# Choosing the field for a line-shift measurement

A one-electron GaAs-like quantum dot absorbs far-infrared light. Near zero magnetic field, its upper line lies about 0.2 meV above that of a round parabolic well with 4 meV level spacing. Either a quartic wall steepens the well, or the well is elliptic (3.8 and 4.2 meV along its axes). The figure shows calculated shifts for both models.

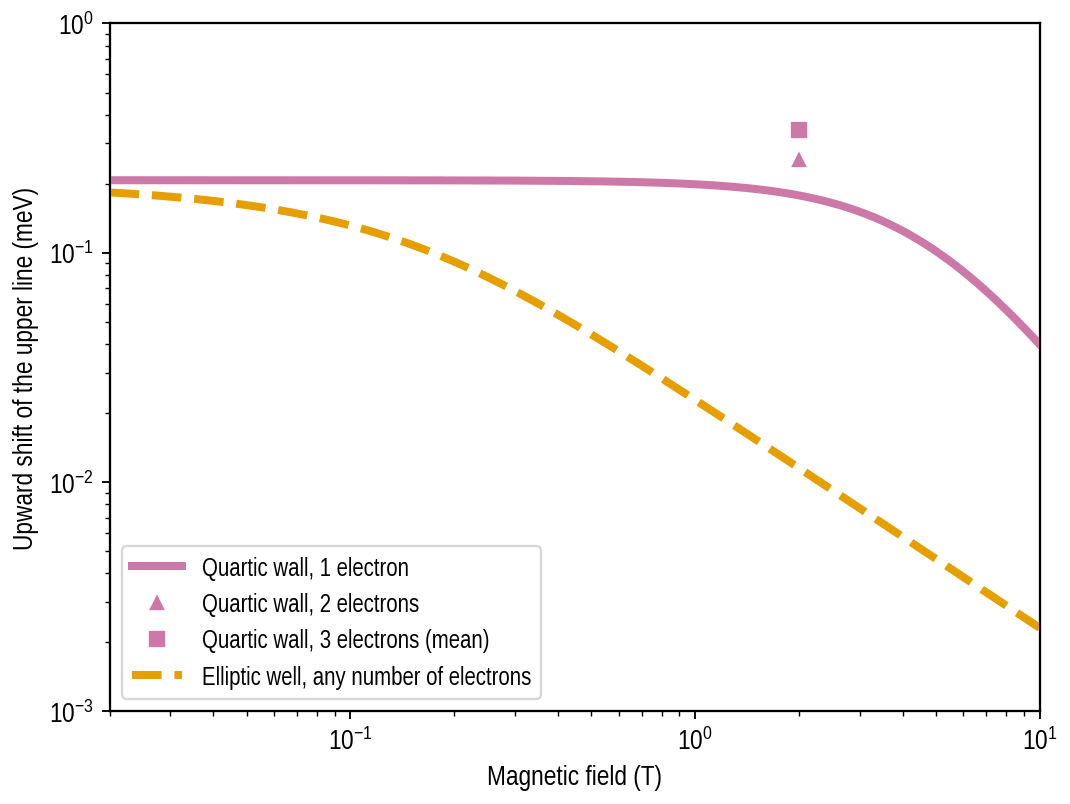

**Exercise.** You can make one more measurement, at 0.1, 1 or 10 T. The shift will be known to ±0.06 meV at any field. Which field do you choose?

**Solution.** The error is absolute, so subtract the curves; vertical distance on the logarithmic axis shows their ratio. To keep the error intervals apart, the predictions must differ by more than 0.12 meV.

- 0.1 T: $0.21-0.13=0.08$ meV
- 1 T: $0.20-0.02=0.18$ meV
- 10 T: $0.040-0.002=0.038$ meV

Only 1 T works, although the ratio is larger at 10 T.

The cyclotron energy there, 1.7 meV, explains why. It far exceeds the 0.4 meV difference between the elliptic axes, so the electron circles and averages over them. But it is well below twice the confinement energy, 8 meV, so the field has hardly shrunk the orbit, and the electron still feels the wall.